\section*{Premises and conventions}

I want the inductance and the capacitance per unit length of one via in a power--ground array whose polarity alternates like the colours of a checkerboard. I work in SI units from five premises.

\begin{enumerate}
\item The vias are infinitely long circular cylinders of radius $a$, parallel to the $z$ axis and centred on the points $(x,y)=(mp,np)$ for all integers $m$ and $n$, with $a<p/2$. Via $(m,n)$ has polarity $s_{mn}=(-1)^{m+n}$. The fields do not depend on $z$.
\item The space between the vias is filled with one homogeneous, linear, isotropic insulator of permittivity $\varepsilon$ and permeability $\mu_0$.
\item The fields are quasi-static. The electric potential $\phi$ and the vector potential $A\,\hat{\mathbf z}$ therefore satisfy the two-dimensional Laplace equation in the insulator.
\item The vias are perfect conductors. Each is an equipotential, its current flows on its surface, and the magnetic field has no component normal to that surface. Via $(m,n)$ is at potential $s_{mn}V$ and carries the current $s_{mn}I$ along $+z$.
\item Both $\phi$ and $A$ have period $2p$ in $x$ and in $y$. This excludes a uniform applied transverse field.
\end{enumerate}

The zero of $\phi$ lies midway between the power and ground potentials, and I call it the neutral potential. The supply voltage $V_{\mathrm{s}}$ is then twice $V$. If $\lambda$ is the charge per length on the via at the origin, I define its capacitance per length as $C'=\lambda/V$. I define the external inductance per length $L'$ by setting the magnetic energy in the insulator, per via and per length, equal to $L'I^2/2$. Both quantities refer to the checkerboard excitation and so contain the coupling to all the other vias. Polar coordinates $r,\theta$ are centred on the via at the origin.

\section*{Reduction to one square cell}

The electrostatic problem has at most one solution. The difference of two solutions is harmonic, periodic and zero on every via, so it vanishes by the maximum principle.

Reflection in the line $x=p/2$ carries via $(m,n)$ into via $(1-m,n)$, which has the opposite polarity. Hence $-\phi(p-x,y)$ solves the same problem as $\phi(x,y)$, and uniqueness gives
\begin{equation}
\phi(p-x,y)=-\phi(x,y).
\end{equation}
Setting $x=p/2$ shows that $\phi=0$ on this line. The same argument holds for $x=-p/2$ and for $y=\pm p/2$. Each via thus sits at the centre of a square cell of side $p$ whose walls are at the neutral potential.

Let $D$ be the part of the central cell outside the via. I write $\phi=Vu$, where
\begin{equation}
\nabla^2u=0\ \text{in } D,\qquad u=1\ \text{on } r=a,\qquad u=0\ \text{on the walls}.
\label{eq:cell}
\end{equation}
Odd reflection in the walls continues $u$ to the whole array. I define a dimensionless number $\Lambda$ through the flux of $u$ out of the via:
\begin{equation}
\oint_{r=a}\left(-\frac{\partial u}{\partial r}\right)dl=\frac{2\pi}{\Lambda}.
\label{eq:Lambda}
\end{equation}
Problem \eqref{eq:cell} contains two lengths, so $\Lambda$ is a function of the ratio $a/p$. The surface charge density is $-\varepsilon V\,\partial u/\partial r$. Its integral round the via is $\lambda=2\pi\varepsilon V/\Lambda$, and therefore
\begin{equation}
C'=\frac{2\pi\varepsilon}{\Lambda}.
\label{eq:C}
\end{equation}

\section*{The magnetic problem}

With $\mathbf B=\nabla\times(A\,\hat{\mathbf z})$ the components are $B_r=r^{-1}\partial A/\partial\theta$ and $B_\theta=-\partial A/\partial r$. The condition $B_r=0$ on the via makes $A$ constant on its surface, and likewise on every other via. I try $A=A_0u$, which is harmonic, periodic and constant on each via. Amp\`ere's law round the central via, together with \eqref{eq:Lambda}, fixes the amplitude:
\begin{equation}
\mu_0I=\oint_{r=a}B_\theta\,dl=\frac{2\pi A_0}{\Lambda},\qquad A_0=\frac{\mu_0I}{2\pi}\,\Lambda .
\end{equation}
The odd reflections give every other via its required current $s_{mn}I$.

Any second solution with the same currents differs from this one by a periodic harmonic function that is constant on each via and has no net flux out of any of them. Green's first identity, applied over one period, makes the integral of its squared gradient zero. The difference is then a constant, which does not change $\mathbf B$.

The same identity applied to $u$ in $D$ has no contribution from the walls, where $u=0$, and the circle contributes $2\pi/\Lambda$. Since $|\mathbf B|=|\nabla A|$, the magnetic energy per cell and per length is
\begin{equation}
\frac{A_0^2}{2\mu_0}\int_D|\nabla u|^2\,dx\,dy=\frac{A_0^2}{2\mu_0}\,\frac{2\pi}{\Lambda}=\frac{A_0I}{2} .
\end{equation}
Equating this to $L'I^2/2$ gives
\begin{equation}
L'=\frac{A_0}{I}=\frac{\mu_0}{2\pi}\,\Lambda,\qquad L'C'=\mu_0\varepsilon .
\label{eq:L}
\end{equation}
Because $A$ falls from $A_0$ on the via to zero on the wall, $L'I$ is also the magnetic flux per length passing between the via and the wall. Both circuit parameters now follow from the single number $\Lambda$.

\section*{A line source in the square}

To find $\Lambda$ I first replace the via by a line source. I need the function $G$ that vanishes on the walls and is harmonic in the cell apart from a singularity $-\ln r$ at the centre. Put $\xi=x+iy$, and let $w(\xi)$ map the cell conformally onto the unit disc with $w(0)=0$. Then
\begin{equation}
G=-\ln|w(\xi)|
\label{eq:G}
\end{equation}
has these properties, since $|w|=1$ on the walls and $w$ has a single simple zero, at the centre.

The inverse map follows from the Schwarz--Christoffel theorem. I place the preimages of the four corners at the roots of $w^4=-1$. Each interior angle is $\pi/2$, so each root enters the derivative of the map with the exponent $-1/2$:
\begin{equation}
\xi(w)=\rho\int_0^w\frac{dt}{\sqrt{1+t^4}},\qquad \rho>0 .
\label{eq:SC}
\end{equation}
This map obeys $\xi(iw)=i\,\xi(w)$, so its image has fourfold symmetry and is a square centred on the origin. Along the ray $\arg w=\pi/4$ the integrand is real and positive, which puts a corner on the ray $\arg\xi=\pi/4$. The sides are therefore parallel to the axes. The point $w=1$ has a real, positive image, which must be the midpoint $\xi=p/2$ of the right-hand wall. This fixes the length $\rho$:
\begin{equation}
\frac p2=\rho J,\qquad J=\int_0^1\frac{dt}{\sqrt{1+t^4}} .
\end{equation}

The substitution $t\to1/t$ turns $J$ into the integral of the same integrand from $1$ to $\infty$, so $J$ is half the integral from $0$ to $\infty$. With $v=t^4$ the latter becomes Euler's beta integral, and with $\Gamma(1/2)=\sqrt\pi$ I get
\begin{equation}
J=\frac{1}{8}\int_0^\infty\frac{v^{-3/4}\,dv}{(1+v)^{1/2}}
=\frac{1}{8}\,\frac{\Gamma(1/4)^2}{\Gamma(1/2)}
=\frac{\Gamma(1/4)^2}{8\sqrt\pi}.
\end{equation}
Hence
\begin{equation}
\rho=\kappa p,\qquad \kappa=\frac{1}{2}\cdot\frac{1}{J}=\frac{4\sqrt\pi}{\Gamma(1/4)^2}=0.53935.
\label{eq:kappa}
\end{equation}

Next I need $G$ near the centre. Expanding the integrand of \eqref{eq:SC} as $1-t^4/2+O(t^8)$, integrating and inverting the series gives
\begin{equation}
\frac{\xi}{\rho}=w-\frac{w^5}{10}+O(w^9),\qquad
w=\frac{\xi}{\rho}\left[1+\frac1{10}\left(\frac{\xi}{\rho}\right)^4+O\!\left(\frac{\xi^8}{\rho^8}\right)\right].
\end{equation}
The function $g(\xi)=\ln(\rho w/\xi)$, with $g(0)=0$, is analytic throughout the cell, because $w/\xi$ has no zero there. In terms of it,
\begin{equation}
G=\ln\frac{\rho}{r}-\mathrm{Re}\,g,\qquad
\mathrm{Re}\,g=\frac1{10}\left(\frac r\rho\right)^4\cos4\theta+O\!\left(\frac{r^8}{\rho^8}\right).
\label{eq:near}
\end{equation}

\section*{From the line source to a via of finite radius}

Both $u$ and $G$ are harmonic in $D$ and vanish on the walls. Green's second identity therefore reduces to an equality of two integrals round the via:
\begin{equation}
\oint_{r=a}u\left(-\frac{\partial G}{\partial r}\right)dl=\oint_{r=a}G\left(-\frac{\partial u}{\partial r}\right)dl .
\end{equation}
On the left $u=1$. The logarithm in \eqref{eq:near} contributes $2\pi$, and $\mathrm{Re}\,g$ contributes nothing, since it is harmonic inside the circle. On the right I introduce the weight $\omega(\theta)=-(\Lambda a/2\pi)\,\partial u/\partial r$, evaluated at $r=a$. By \eqref{eq:Lambda} its integral over $\theta$ is one. The identity becomes
\begin{equation}
\Lambda=\int_0^{2\pi}G(a,\theta)\,\omega(\theta)\,d\theta .
\end{equation}

The maximum principle gives $u\le1$ in $D$, so $u$ cannot increase outward from the via, and $\omega\ge0$. Thus $\Lambda$ is a weighted mean of $G$ over the via surface and lies between the least and the greatest value of $G$ there. With \eqref{eq:near},
\begin{equation}
\left|\Lambda-\ln\frac{\kappa p}{a}\right|\le\max_{r=a}|\mathrm{Re}\,g|=\delta+O(\delta^2),\qquad
\delta=\frac1{10}\left(\frac{a}{\kappa p}\right)^4 .
\label{eq:bound}
\end{equation}
I call the vias thin when $\delta\ll\ln(\kappa p/a)$. For thin vias under premises 1 to 5, equations \eqref{eq:C} and \eqref{eq:L} give the result
\begin{equation}
\boxed{\;L'=\frac{\mu_0}{2\pi}\ln\frac{\kappa p}{a},\qquad
C'=\frac{2\pi\varepsilon}{\ln(\kappa p/a)},\qquad \kappa=0.539\;}
\label{eq:result}
\end{equation}
with the error of the logarithm bounded by \eqref{eq:bound}.

\section*{A second route to the constant}

I check $\kappa$ by summing the array row by row. The function
\begin{equation}
T(x,y)=-\ln\left|\tan\frac{\pi\xi}{2p}\right|
=\frac12\ln\frac{\cosh(\pi y/p)+\cos(\pi x/p)}{\cosh(\pi y/p)-\cos(\pi x/p)}
\end{equation}
describes one row of alternating line sources: the zeros of the tangent, at even multiples of $p$, are the positive sources, and its poles, at odd multiples, are the negative ones. At large $|y|$ it decays as $e^{-\pi|y|/p}$, so the sum over rows
\begin{equation}
\tilde G(x,y)=\sum_{n=-\infty}^{\infty}(-1)^n\,T(x,y-np)
\end{equation}
converges absolutely away from the sources.

On $x=\pm p/2$ the cosine vanishes, and every term with it. On $y=p/2$ the terms $n$ and $1-n$ cancel, because $T$ is even in $y$; on $y=-p/2$ the terms $n$ and $-1-n$ cancel. Inside the cell $\tilde G$ has the same singularity as $G$. Their difference is harmonic and zero on the walls, so $\tilde G=G$.

As $r\to0$ the term $n=0$ approaches $\ln[2p/(\pi r)]$, while the terms $n$ and $-n$ each approach $-(-1)^n\ln\tanh(n\pi/2)$. Comparison with \eqref{eq:near} gives
\begin{equation}
\ln\kappa=\ln\frac2\pi-2\sum_{n=1}^{\infty}(-1)^n\ln\tanh\frac{n\pi}{2}.
\end{equation}
The via's own row gives $2/\pi=0.63662$ as a first value for $\kappa$. Adding one, two and three pairs of neighbouring rows gives 0.53550, 0.53952 and 0.53935, and the full series reproduces \eqref{eq:kappa}.

\section*{Current spread over the cross-section}

To separate the external inductance from the internal one, I replace the magnetic part of premise 4 in this section by a uniform current density $I/(\pi a^2)$ in a via of permeability $\mu_0$. Outside the via I take $A=(\mu_0I/2\pi)\,G$, and inside it
\begin{equation}
A=\frac{\mu_0I}{2\pi}\left[\ln\frac{\rho}{a}+\frac12\left(1-\frac{r^2}{a^2}\right)-\mathrm{Re}\,g\right].
\end{equation}
The two expressions and their radial derivatives agree at $r=a$. The inner one satisfies $\nabla^2A=-\mu_0I/(\pi a^2)$, and the outer one vanishes on the walls, so together they solve the problem.

The magnetic energy per cell and per length is half the integral of the current density times $A$, that is, $I/2$ times the mean of $A$ over the cross-section. The mean of $\mathrm{Re}\,g$ equals its central value, zero, by the mean-value theorem. The mean of $(1-r^2/a^2)/2$ is $1/4$. The total inductance per length is therefore
\begin{equation}
L'_{\mathrm{u}}=\frac{\mu_0}{2\pi}\ln\frac{\kappa p}{a}+\frac{\mu_0}{8\pi}.
\label{eq:uniform}
\end{equation}
The via's own field inside the metal, $B_\theta=\mu_0Ir/(2\pi a^2)$, stores the energy $[\mu_0/(8\pi)]\,I^2/2$ per length, which accounts for the second term. The first term is the external inductance of \eqref{eq:result}.

\section*{Values seen by the supply}

Take a section of length $\ell$ of the infinite array. One power via and one ground via carry the loop current $I$ and store the magnetic energy $L'\ell I^2$. They also store the electric energy $C'\ell V^2$, with the supply voltage $V_{\mathrm{s}}$, twice $V$, between them. Equating these energies to $L_{\mathrm{pair}}I^2/2$ and $C_{\mathrm{pair}}V_{\mathrm{s}}^2/2$ gives
\begin{equation}
L_{\mathrm{pair}}=2\ell L',\qquad C_{\mathrm{pair}}=\frac{\ell C'}{2} .
\label{eq:pair}
\end{equation}
A group of $N$ such pairs within the array stores $N$ times each energy, carries the current $NI$ and has the same voltage across it. Its inductance is $L_{\mathrm{pair}}/N$ and its capacitance is $NC_{\mathrm{pair}}$.

For an isolated pair of vias at spacing $p$ with $a\ll p$, superposing two opposite line sources gives $-\ln a+\ln p=\ln(p/a)$ in place of $\Lambda$, to leading order in $a/p$. Since $\kappa<1$, the rest of the array lowers the loop inductance per length, by an amount that tends to $(\mu_0/\pi)\ln(1/\kappa)$ as $a/p\to0$.

\section*{Numerical illustration}

I take a power--ground array of copper vias of diameter 5~$\mu$m at a pitch of 40~$\mu$m. The copper enters as the perfect conductor of premise 4. For the substrate I use a model insulator with an assumed relative permittivity of 12, and I take an assumed section length $\ell=100~\mu$m. The values that depend on these two parameters belong to the model.

With $a=2.5~\mu$m, the ratio $p/a$ is 16 and $\rho=21.6~\mu$m, so
\begin{equation}
\ln\frac{\kappa p}{a}=2.155.
\end{equation}
The leading term $\delta$ of the bound \eqref{eq:bound} is 8.4 parts per million of this logarithm, so the vias are thin in the sense defined above. Equation \eqref{eq:result} gives, for each via,
\begin{equation}
L'=431~\mathrm{nH/m},\qquad C'=310~\mathrm{pF/m}.
\end{equation}
With a uniform current, \eqref{eq:uniform} adds 50~nH/m of internal inductance, for a total of 481~nH/m.

By \eqref{eq:pair}, one power--ground pair has an external loop inductance of 86.2~pH and a capacitance of 15.5~fF across the supply. To leading order in $a/p$, the same two vias in isolation would have 111~pH, so the surrounding checkerboard lowers the external loop inductance by 22 per cent. A group of 50 pairs within the array presents to the supply an external inductance of 1.72~pH and a capacitance of 774~fF.

The inductance per length of one via is plotted against $p/a$, on which alone it depends, with the example $p/a=16$ marked. On the logarithmic axis the thin-via result $L'$ is a straight line, lying $(\mu_0/2\pi)\ln(1/\kappa)=123$~nH/m below the leading-order value $(\mu_0/2\pi)\ln(p/a)$ for one via of an isolated pair, so the surrounding array matters relatively more at small pitch. A uniform current raises the line by the constant internal inductance of 50~nH/m to give $L'_{\mathrm{u}}$.

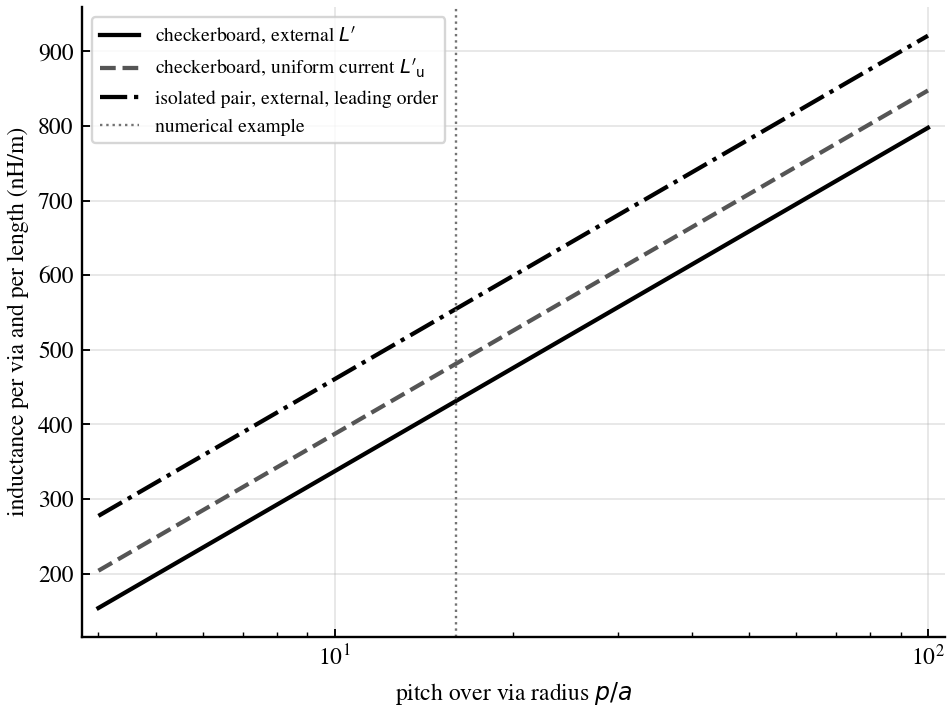

